# Wigner's d matrix from four quanta in two modes

## Model and conventions

A first Stern–Gerlach stage selects one sublevel of $^{23}$Na, $F=2$. The magnetic field then turns suddenly through an angle $\beta$, and a second stage analyses along the new direction. I want the populations it finds. I model the multiplet as five isolated levels with $j=F=2$ and build them from two boson modes.

I take $[a,a^\dagger]=[b,b^\dagger]=1$, let operators of different modes commute, and measure angular momentum in units of $\hbar$:

$$J_+=a^\dagger b,\qquad J_-=b^\dagger a,\qquad J_z=\tfrac12(a^\dagger a-b^\dagger b),\qquad J_y=\frac{J_+-J_-}{2i}.$$

These operators obey the angular momentum commutation rules, conserve $N=a^\dagger a+b^\dagger b$, and give $\mathbf J^2=\tfrac N2\left(\tfrac N2+1\right)$. There are $N+1$ states at fixed $N$, so my five levels need four quanta. With the commuting abbreviations $u=a^\dagger$ and $v=b^\dagger$, the normalised states are

$$|j,m\rangle=\frac{u^{j+m}\,v^{j-m}}{\sqrt{(j+m)!\,(j-m)!}}\,|\mathrm{vac}\rangle. \tag{1}$$

The matrix elements of $J_\pm$ are then non-negative, which is the Condon–Shortley convention. For $j=2$ the monomials $u^4,\ u^3v,\ u^2v^2,\ uv^3,\ v^4$ create states of norm $\sqrt{24},\ \sqrt6,\ 2,\ \sqrt6,\ \sqrt{24}$.

My rotations are active:

$$U(\beta)=e^{-i\beta J_y},\qquad d^j_{m'm}(\beta)=\langle j,m'|U(\beta)|j,m\rangle,\qquad c=\cos\frac\beta2,\quad s=\sin\frac\beta2.$$

## Rotating the two modes

The boson commutators give $[-iJ_y,u]=v/2$ and $[-iJ_y,v]=-u/2$. The rotated operators $\tilde u=UuU^\dagger$ and $\tilde v=UvU^\dagger$ therefore satisfy $\partial_\beta\tilde u=\tilde v/2$ and $\partial_\beta\tilde v=-\tilde u/2$. Starting from $u$ and $v$ at $\beta=0$, I get the spinor transformation

$$\tilde u=cu+sv,\qquad \tilde v=cv-su. \tag{2}$$

Since $J_y$ annihilates the vacuum, $U$ leaves the vacuum unchanged. To rotate a state I replace $u,v$ in (1) by $\tilde u,\tilde v$ and multiply out.

## The five levels in closed form

For $m=2$, $1$ and $0$ the polynomials are

$$\tilde u^4=c^4u^4+4c^3s\,u^3v+6c^2s^2u^2v^2+4cs^3uv^3+s^4v^4,$$

$$\tilde u^3\tilde v=-c^3s\,u^4+c^2(c^2-3s^2)u^3v+3cs(c^2-s^2)u^2v^2+s^2(3c^2-s^2)uv^3+cs^3v^4,$$

$$\tilde u^2\tilde v^2=\left[-cs\,u^2+(c^2-s^2)uv+cs\,v^2\right]^2.$$

A coefficient becomes a matrix element when I multiply it by the norm of its own monomial and divide by the norm of the starting one. For example, the $u^2v^2$ term of the second line gives

$$d^2_{01}=\frac{2}{\sqrt6}\,3cs(c^2-s^2)=\sqrt6\,cs(c^2-s^2).$$

The substitution $u\to v$, $v\to-u$ sends $\tilde u\to\tilde v$ and $\tilde v\to-\tilde u$. It follows that $d^j_{-m',-m}=(-1)^{m-m'}d^j_{m'm}$, which supplies the remaining two columns. With rows $m'$ and columns $m$ both ordered $2,1,0,-1,-2$, and with $q=c^2-s^2=\cos\beta$,

$$d^2=\begin{pmatrix}
c^4&-2c^3s&\sqrt6\,c^2s^2&-2cs^3&s^4\\
2c^3s&c^2(c^2-3s^2)&-\sqrt6\,csq&s^2(3c^2-s^2)&-2cs^3\\
\sqrt6\,c^2s^2&\sqrt6\,csq&c^4-4c^2s^2+s^4&-\sqrt6\,csq&\sqrt6\,c^2s^2\\
2cs^3&s^2(3c^2-s^2)&\sqrt6\,csq&c^2(c^2-3s^2)&-2c^3s\\
s^4&2cs^3&\sqrt6\,c^2s^2&2c^3s&c^4
\end{pmatrix}. \tag{3}$$

I check this against the definition of $U$. In the same basis $K=-iJ_y$ is real and antisymmetric, with subdiagonal $1,\ \sqrt6/2,\ \sqrt6/2,\ 1$, the opposite superdiagonal, and zeros elsewhere. Matrix (3) satisfies $\partial_\beta d^2=Kd^2$ and is the identity at $\beta=0$, so it equals $e^{\beta K}$.

## Comparison with the general formula

For any integer or half-integer $j\ge0$, I expand $(cu+sv)^{j+m}(cv-su)^{j-m}$. Choosing $sv$ from $k$ factors of the first power and $-su$ from $l$ factors of the second gives

$$(-1)^l\binom{j+m}{k}\binom{j-m}{l}\,c^{2j-k-l}s^{k+l}\;u^{j+m-k+l}\,v^{j-m+k-l}.$$

This term belongs to $|j,m'\rangle$ when $l=k-m+m'$. Writing out the binomials and multiplying by the ratio of norms, $\sqrt{(j+m')!\,(j-m')!/[(j+m)!\,(j-m)!]}$, I obtain Wigner's formula:

$$d^j_{m'm}=\sum_k(-1)^{k-m+m'}\,\frac{\sqrt{(j+m)!\,(j-m)!\,(j+m')!\,(j-m')!}}{(j+m-k)!\;k!\;(j-m'-k)!\;(k-m+m')!}\;c^{2j-2k+m-m'}\,s^{2k-m+m'}. \tag{4}$$

The index runs from $\max(0,m-m')$ to $\min(j+m,j-m')$. It counts the quanta moved from mode $a$ to mode $b$, and the sign counts those moved back.

For $j=2$, formula (4) gives these representative entries:

| $(m',m)$ | Square root | $k$ | Denominators | Sum |
|---|---|---|---|---|
| $(1,2)$ | $12$ | $1$ | $6$ | $2c^3s$ |
| $(2,1)$ | $12$ | $0$ | $6$ | $-2c^3s$ |
| $(1,1)$ | $6$ | $0,1$ | $6,2$ | $c^4-3c^2s^2$ |
| $(0,1)$ | $\sqrt{24}$ | $1,2$ | $2,2$ | $\sqrt6\,(c^3s-cs^3)$ |
| $(0,0)$ | $4$ | $0,1,2$ | $4,1,4$ | $c^4-4c^2s^2+s^4$ |

These agree with (3), as do the other twenty entries. The limits on $k$ show that the sum has $1+\min(j+m,\,j-m,\,j+m',\,j-m')$ terms. Two terms first occur at $j=1$, in $d^1_{00}=c^2-s^2$, and $j=2$ is the smallest multiplet with a sum of three.

## Populations at the second stage

I treat both stages as ideal projective measurements along the local field. The first prepares $|2,m\rangle$ along $z$. The field turns about $y$ towards $x$, so the second measures $UJ_zU^\dagger=J_z\cos\beta+J_x\sin\beta$, whose eigenstates are $U|2,m'\rangle$.

By a sudden turn I mean that the state stays unchanged while the field moves. The amplitude is then $\langle2,m'|U^\dagger|2,m\rangle=d^2_{mm'}$. Matrix (3) has $d^2_{mm'}=(-1)^{m-m'}d^2_{m'm}$, so

$$P(m\to m')=\left[d^2_{m'm}(\beta)\right]^2. \tag{5}$$

For a turn of 60°, that is $\beta=\pi/3$, I have $c^2=3/4$ and $s^2=1/4$:

| $m'$ | From $m=2$ | From $m=1$ | From $m=0$ |
|---|---|---|---|
| $2$ | 0.3164 | 0.4219 | 0.2109 |
| $1$ | 0.4219 | 0 | 0.2812 |
| $0$ | 0.2109 | 0.2812 | 0.0156 |
| $-1$ | 0.0469 | 0.2500 | 0.2812 |
| $-2$ | 0.0039 | 0.0469 | 0.2109 |

Before rounding, each column sums to one and has mean $m\cos\beta$. The $m=2$ column has one term per amplitude and is the binomial distribution of four quanta, each changing mode with probability $s^2$.

The $m=1$ column shows the alternating sign. The $k=0$ term of $d^2_{11}$, in which no quantum changes mode, is 0.5625. The $k=1$ term, in which one quantum moves each way, has the same size and the opposite sign. At this angle no atom prepared in $m=1$ leaves in $m'=1$. Likewise the three terms of $d^2_{00}$ add to $(3\cos^2\beta-1)/2$ and cancel at 54.74°.

## A turn of finite duration

To quantify "sudden", I let a field of constant magnitude $B$ turn uniformly through $\beta$ in a time $\tau$. I take the Hamiltonian to be $H=\hbar\omega\,\mathbf n(t)\cdot\mathbf J$, with $\mathbf n$ the field direction and $\omega=g_F\mu_BB/\hbar$. Substituting $\psi=U(\beta t/\tau)\chi$ gives

$$i\dot\chi=\left(\omega J_z-\frac\beta\tau J_y\right)\chi.$$

The components of $\chi(\tau)$ are the amplitudes along the final field, so the amplitude matrix is $\exp(-i\varphi J_z+i\beta J_y)$ with $\varphi=\omega\tau$. It reduces to $U^\dagger$ as $\varphi\to0$.

This operator also leaves the vacuum unchanged, and it transforms $u,v$ by a unitary $2\times2$ matrix of unit determinant. Such a matrix factors into a $z$ rotation, a $y$ rotation through an angle $\beta_{\rm eff}$, and another $z$ rotation. The modulus of its off-diagonal element fixes that angle:

$$\sin\frac{\beta_{\rm eff}}2=\frac\beta\Theta\left|\sin\frac\Theta2\right|,\qquad \Theta=\sqrt{\beta^2+\varphi^2}. \tag{6}$$

The $z$ rotations contribute phases that drop out of the populations. Equation (5) therefore holds for any $\tau$, with $\beta_{\rm eff}$ in place of $\beta$.

I use assumed model parameters: $g_F$ = 0.5, $B$ = 0.01 mT and the three durations below. For $\beta=\pi/3$ the model gives:

| $\tau$ (ns) | $\varphi$ | $\beta_{\rm eff}$ (degrees) | $P(2\to2)$ | $P(1\to1)$ |
|---|---|---|---|---|
| 100 | 0.0440 | 59.99 | 0.3165 | 1.52 × 10⁻⁸ |
| 1000 | 0.440 | 59.46 | 0.3233 | 1.51 × 10⁻⁴ |
| 5000 | 2.20 | 47.59 | 0.4913 | 0.0853 |

Expanding (6) for $0<\beta<\pi$ and small $\varphi$ gives

$$\sin\frac{\beta_{\rm eff}}2=s-\frac{2s-\beta c}{4\beta^2}\,\varphi^2+O(\varphi^4).$$

The element $d^2_{11}=(1-s^2)(1-4s^2)$ has slope $-3$ with respect to $s$ at $s=1/2$. At $\beta=\pi/3$ the empty channel therefore fills as

$$P(1\to1)=\kappa\,\varphi^4+O(\varphi^6),\qquad \kappa=\frac{9\,(2s-\beta c)^2}{16\,\beta^4},$$

with $\kappa$ = 0.00405. The population left by the cancellation in (4) is of fourth order in the Larmor phase accumulated during the turn.

I compare the full $P(1\to1)$ from (5) and (6) with its leading term $\kappa\varphi^4$ in the figure, at fixed $\beta=\pi/3$ and with the three tabulated durations marked. The quartic law holds over many decades of population and is only 11% too high at $\varphi$ = 2.20. For slower turns it fails: $\beta_{\rm eff}$ becomes small, the atoms follow the field, and the full result levels off near one.

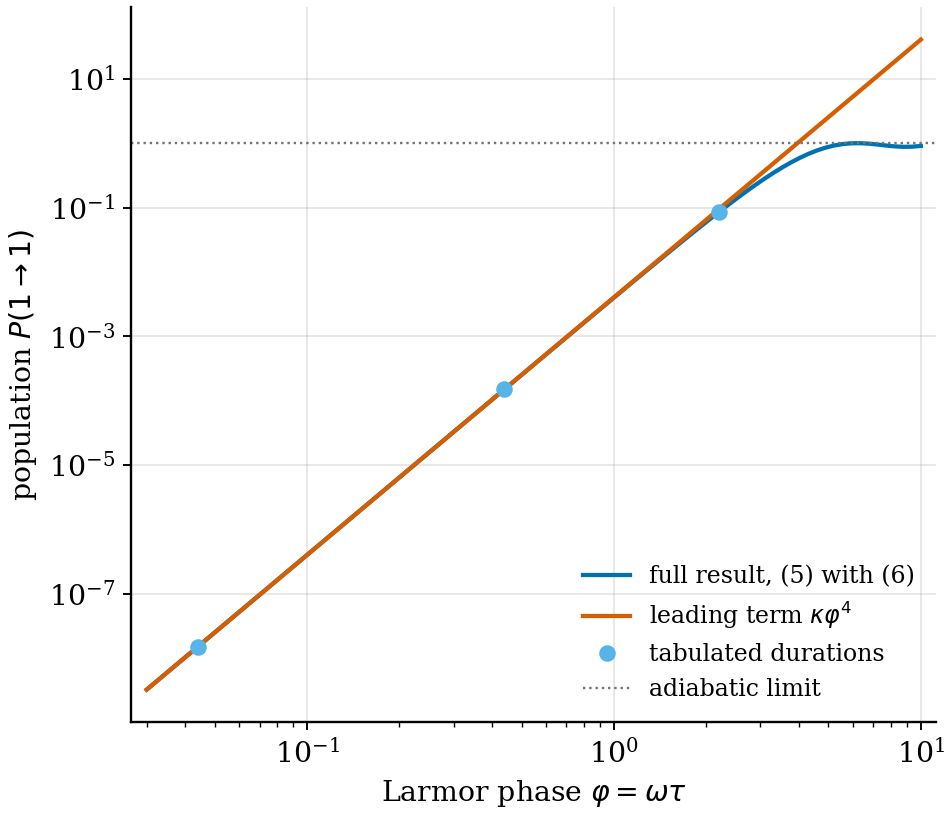

